# Rigidity threshold with singly bonded atoms

A covalent network in which a fraction $f_1$ of all atoms has one bond reaches its mean-field rigidity threshold at the mean coordination

$$\langle r\rangle_c=\frac{12}{5}-\frac{2}{5}f_1 .$$

In decimals, the threshold is 2.4 for $f_1=0$ and falls by 0.4 per unit of $f_1$. The derivation counts the constraints that bonds and bond angles place on the atomic displacements. The shift arises because the general formula for bending constraints gives $-1$ for an atom with one bond, while the true number is zero.

## Conventions

- The network has $N$ atoms in three dimensions. $N_r$ of them have $r$ bonds, with $r\ge 1$, and $f_r=N_r/N$.
- The mean coordination is $\langle r\rangle=\sum_r r f_r$. The sum includes the singly bonded atoms.
- A *constraint* is a linear equation that the small displacements of the atoms must satisfy.
- A *zero mode* is a set of displacements that satisfies all constraints. Translations and rotations of the whole network are zero modes. The other zero modes are called *floppy*.
- $N_c$ is the number of constraints, counted as described below, and $n_c=N_c/N$.

## Premises

1. **Forces.** Every bond length is fixed, and so is every angle between two bonds that meet at an atom. Dihedral angles are free, and atoms without a common bond or a common neighbour do not interact.
2. **Connectivity.** All atoms belong to one connected network with $N>2$. A singly bonded atom therefore has a neighbour with at least two bonds.
3. **Local geometry.** The two bonds of a twofold atom are not collinear. The bonds of an atom with $r\ge 3$ do not all lie in one plane.
4. **Mean field.** The constraints restrict the network as effectively as their number permits. The number of independent constraints in the whole network is the smaller of $N_c$ and $3N-6$.

The bound $3N-6$ in premise 4 comes from the three translations and three rotations of the whole network, which violate no constraint.

## Step 1: from constraints to zero modes

The displacements have $3N$ components. The constraints form a homogeneous linear system for them. By the rank theorem, the number of zero modes is $3N$ minus the number of independent constraints. With premise 4 this is

$$F=\max(3N-N_c,\;6).$$

Divide by $N$ and let $N$ grow at fixed fractions $f_r$. The term $6/N$ tends to zero, which gives

$$\frac{F}{N}\to\max(3-n_c,\;0).$$

For $n_c<3$ there is a finite number of floppy modes per atom. For $n_c>3$ this number is zero. The rigidity threshold is therefore the condition

$$n_c=3 .$$

What remains is to express $n_c$ through $\langle r\rangle$ and $f_1$.

## Step 2: stretching constraints

Each bond fixes one length and gives one constraint. A bond has two ends, so the sum $\sum_r rN_r$ counts every bond twice. The number of bonds is

$$N_{\text{stretch}}=\frac12\sum_r rN_r .$$

Each atom with $r$ bonds thus accounts for $r/2$ stretching constraints. This holds for $r=1$ as well: a singly bonded atom accounts for half a constraint, and its neighbour accounts for the other half.

## Step 3: bending constraints at an atom with two or more bonds

Let $\mathbf n_1,\dots,\mathbf n_r$ be the unit vectors along the bonds of one atom. A small change $\delta\mathbf n_i$ is perpendicular to $\mathbf n_i$, because the length of a unit vector is fixed. It has two free components, so all $r$ directions together have $2r$.

Fixed bond angles mean fixed scalar products $\mathbf n_i\cdot\mathbf n_j$. To first order,

$$\mathbf n_i\cdot\delta\mathbf n_j+\mathbf n_j\cdot\delta\mathbf n_i=0\qquad\text{for every pair } i\ne j .$$

There are $r(r-1)/2$ such equations. The number needed here is the number of independent ones.

**Two bonds.** There is one equation. It is not trivial, because for non-collinear bonds a rotation of $\mathbf n_1$ towards $\mathbf n_2$ changes the scalar product. The number of independent constraints is 1, which equals $2r-3$ for $r=2$.

**Three or more bonds.** By premise 3, three of the directions form a basis of space. Number them 1, 2 and 3, and define a matrix $A$ by $A\mathbf n_i=\delta\mathbf n_i$ for these three. The angle equations, together with $\mathbf n_i\cdot\delta\mathbf n_i=0$, become

$$\mathbf n_i\cdot(A+A^{T})\,\mathbf n_j=0\qquad\text{for } i,j=1,2,3 .$$

Since the three vectors form a basis, $A+A^{T}=0$. An antisymmetric matrix in three dimensions acts as $A\mathbf v=\boldsymbol\omega\times\mathbf v$, so the three directions undergo a common small rotation.

For any further direction $\mathbf n_k$, the angle equations with $i=1,2,3$ give

$$\mathbf n_i\cdot\delta\mathbf n_k=-\mathbf n_k\cdot A\mathbf n_i=\mathbf n_i\cdot A\mathbf n_k .$$

The last equality uses the antisymmetry of $A$. The vector $\delta\mathbf n_k-A\mathbf n_k$ is therefore perpendicular to all three basis vectors and vanishes. Every direction follows the same rotation.

The allowed changes are thus the common rotations, described by the three components of $\boldsymbol\omega$. Different $\boldsymbol\omega$ give different changes, because $\boldsymbol\omega\times\mathbf n_i=0$ for all $i$ would require $\boldsymbol\omega$ to be parallel to every bond. Of the $2r$ free components, three remain. The number of independent bending constraints is

$$b_r=2r-3\qquad\text{for } r\ge 2 .$$

For a fourfold atom this gives five independent constraints from six angles.

## Step 4: bending constraints at a singly bonded atom

An atom with one bond is the vertex of no bond angle. Hence

$$b_1=0 .$$

The formula $2r-3$ would give $-1$. It fails at $r=1$ because it subtracts three rotations. A rotation about the single bond leaves the direction of that bond unchanged, so the rotations account for two independent changes of direction. The correct subtraction is $2\cdot 1-2=0$.

The angles at the neighbour that involve the singly bonded atom are not lost. They have the neighbour as their vertex and are contained in its $2r-3$, where $r$ counts all bonds of the neighbour.

## Step 5: the sum over all atoms

The constraints accounted for by one atom are:

| Bonds $r$ | Stretching $r/2$ | Bending $b_r$ | Sum |
|---|---|---|---|
| 1 | 1/2 | 0 | 1/2 |
| 2 | 1 | 1 | 2 |
| 3 | 3/2 | 3 | 9/2 |
| 4 | 2 | 5 | 7 |

For $r\ge2$ the sum is $r/2+2r-3=5r/2-3$. At $r=1$ this expression equals $-1/2$, while the true value is $1/2$. The expression can be used for all atoms if 1 is added for each singly bonded atom:

$$n_c=\sum_{r\ge1}f_r\left(\frac{5r}{2}-3\right)+f_1 .$$

With $\sum_r f_r=1$ and $\sum_r rf_r=\langle r\rangle$,

$$n_c=\frac52\langle r\rangle-3+f_1 .$$

The other fractions $f_2,f_3,\dots$ enter through $\langle r\rangle$ alone.

## Step 6: the threshold

The condition $n_c=3$ gives

$$\frac52\langle r\rangle_c=6-f_1
\quad\Longrightarrow\quad
\langle r\rangle_c=\frac{12}{5}-\frac25 f_1 .$$

The sign of the shift follows from step 5. At a given $\langle r\rangle$, the correction raises the number of constraints by $f_1$ per atom. The network then reaches three constraints per atom at a lower mean coordination.

Below the threshold the number of floppy modes per atom is

$$3-n_c=6-\frac52\langle r\rangle-f_1 .$$

## Check 1: two small clusters

For a finite cluster, step 1 gives $3N-N_c$ zero modes as long as this number is at least 6. Multiplying the last formula by $N$ gives the same number:

$$3N-N_c=N\left(6-\frac52\langle r\rangle-f_1\right).$$

This can be compared with a direct solution of the constraint equations. Once two bond lengths are fixed, fixing a non-collinear angle between them is equivalent to fixing the distance between their outer ends. All constraints can then be written as fixed distances. For atoms $i$ and $j$ at positions $\mathbf x_i$ and $\mathbf x_j$, with displacements $\mathbf u_i$ and $\mathbf u_j$, the constraint is

$$(\mathbf x_i-\mathbf x_j)\cdot(\mathbf u_i-\mathbf u_j)=0 .$$

Let $C$ be the matrix of these equations. The number of zero modes is the number of zero eigenvalues of $C^{T}C$, because $\mathbf u^{T}C^{T}C\mathbf u=|C\mathbf u|^2$ vanishes exactly when $C\mathbf u=0$.

**A fourfold atom with four singly bonded neighbours.** Put the centre at the origin and the neighbours at $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$ and $(-1,-1,1)$. Here $N=5$, $\langle r\rangle=8/5$ and $f_1=4/5$. The formula gives

$$5\left(6-4-\frac45\right)=6 .$$

These are the six rigid motions, so the cluster has no floppy mode. The diagonalisation confirms this: six eigenvalues vanish, and the next one is 4.27 in the units of the chosen coordinates. Without the term $f_1$ the formula would give 10 zero modes.

**A chain of four atoms.** Put the atoms at $(1,0,0)$, $(0,0,0)$, $(0,1,0)$ and $(0,1,1)$, bonded in this order. Here $N=4$, $\langle r\rangle=3/2$ and $f_1=1/2$. The formula gives

$$4\left(6-\frac{15}{4}-\frac12\right)=7 .$$

Six of these are rigid motions. The seventh is the free rotation of one end about the middle bond. The diagonalisation again agrees: seven eigenvalues vanish, and the next one is 1.

## Check 2: removing the singly bonded atoms

The threshold can also be found from the network that remains when all singly bonded atoms are removed. Assume that every remaining atom keeps at least two bonds and still satisfies premise 3.

Removing one singly bonded atom takes away:

- three displacement components,
- one stretching constraint,
- two bending constraints, because $2r-3$ at the neighbour falls by 2 when $r$ falls by 1.

The difference $3N-N_c$ does not change. The full network and the remaining skeleton therefore reach the threshold together.

The skeleton has $N(1-f_1)$ atoms. Each removed bond had one end on the removed atom and one on the skeleton, so the number of bond ends falls from $N\langle r\rangle$ to $N(\langle r\rangle-2f_1)$. The mean coordination of the skeleton is

$$\langle r\rangle_s=\frac{\langle r\rangle-2f_1}{1-f_1} .$$

The skeleton contains no singly bonded atoms, so its threshold is $\langle r\rangle_s=12/5$. Solving for $\langle r\rangle$ gives

$$\langle r\rangle_c=\frac{12}{5}(1-f_1)+2f_1=\frac{12}{5}-\frac25f_1 ,$$

in agreement with step 6.

If the neighbour of the removed atom is twofold, it becomes singly bonded itself, and its bending constraints fall from 1 to 0. The removal then takes away three displacement components and two constraints. The difference of one is the free rotation found in the four-atom chain. The sum in step 5 includes this case, since it uses the actual number of bonds of every atom.

## Application to hydrogenated amorphous Ge–Te

Consider a model network of Ge, Te and H with assumed coordination numbers 4 for Ge, 2 for Te and 1 for H. Let $h$ be the fraction of H among all atoms, and let $x$ be the fraction of Ge among the Ge and Te atoms. All hydrogen is bonded to the network, so $f_1=h$. The coordination numbers include the bonds to hydrogen.

The mean coordination is

$$\langle r\rangle=(1-h)\,[4x+2(1-x)]+h=(1-h)(2+2x)+h .$$

Inserting this into the number of floppy modes per atom below threshold gives

$$3-n_c=6-5(1-h)(1+x)-\frac72h
=1-5x+h\left(5x+\frac32\right).$$

Setting this to zero gives the Ge fraction at the threshold for a given hydrogen content $h\le 8/13$, the range in which $x_c\le 1$:

$$x_c=\frac{2+3h}{10(1-h)} .$$

Solved for $h$ instead, it gives the hydrogen content at the threshold for a given $x>1/5$:

$$h_c=\frac{2(5x-1)}{10x+3} .$$

The coefficient of $h$ in $3-n_c$ is positive. At fixed $x$, hydrogen therefore moves the model network towards the floppy side, although it lowers $\langle r\rangle_c$. The reason is that the mean coordination falls faster than the threshold: the slopes with respect to $h$ are $-(1+2x)$ and $-2/5$.

## Numerical illustration

Take $x=$ 0.27 and $h=$ 0.10.

1. The mean coordination is $\langle r\rangle=$ 2.386.
2. The threshold at this hydrogen content is $\langle r\rangle_c=$ 2.360.
3. The mean coordination lies above the threshold, so the model network is rigid. It has $n_c=$ 3.065 constraints per atom, which exceeds 3 by 0.065.

Comparing $\langle r\rangle$ with $12/5$ would reverse the conclusion, because the mean coordination is below 2.4. The term $-\frac25f_1$ decides the classification here.

The skeleton gives the same classification. Let all hydrogen be bonded to Ge, with at most two H atoms on each Ge. This is possible, since there are 0.41 H atoms per Ge atom. Every skeleton atom then keeps at least two bonds. The skeleton has $\langle r\rangle_s=$ 2.429, which is above $12/5$, so it is rigid too.

At the same hydrogen content, the threshold lies at the Ge fraction $x_c=$ 0.256. At the same Ge fraction, it lies at the hydrogen content $h_c=$ 0.123. The chosen composition has more Ge than the first value and less hydrogen than the second, and both comparisons place it on the rigid side. These values belong to the model with the assumed coordination numbers.

The mean coordination falls more steeply with $h$ than the threshold does, and the two lines cross at $h_c$. Both are plotted against the hydrogen content at the fixed Ge fraction $x=$ 0.27. Between the point where $\langle r\rangle$ drops below $12/5$ and the crossing at $h_c$, the model network is still rigid, and a comparison with $12/5$ would misclassify it.

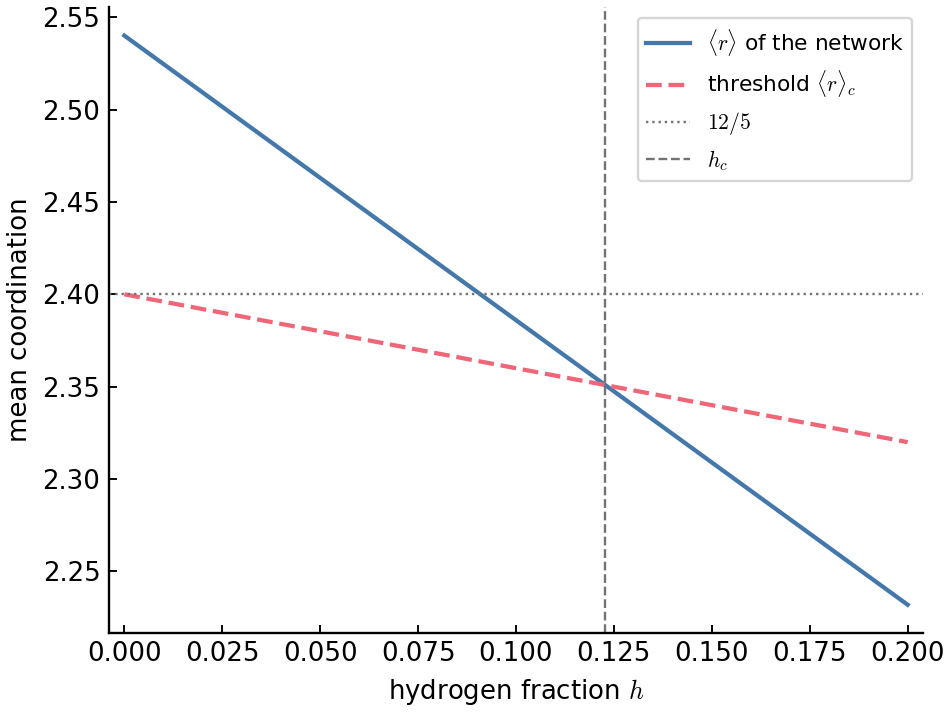

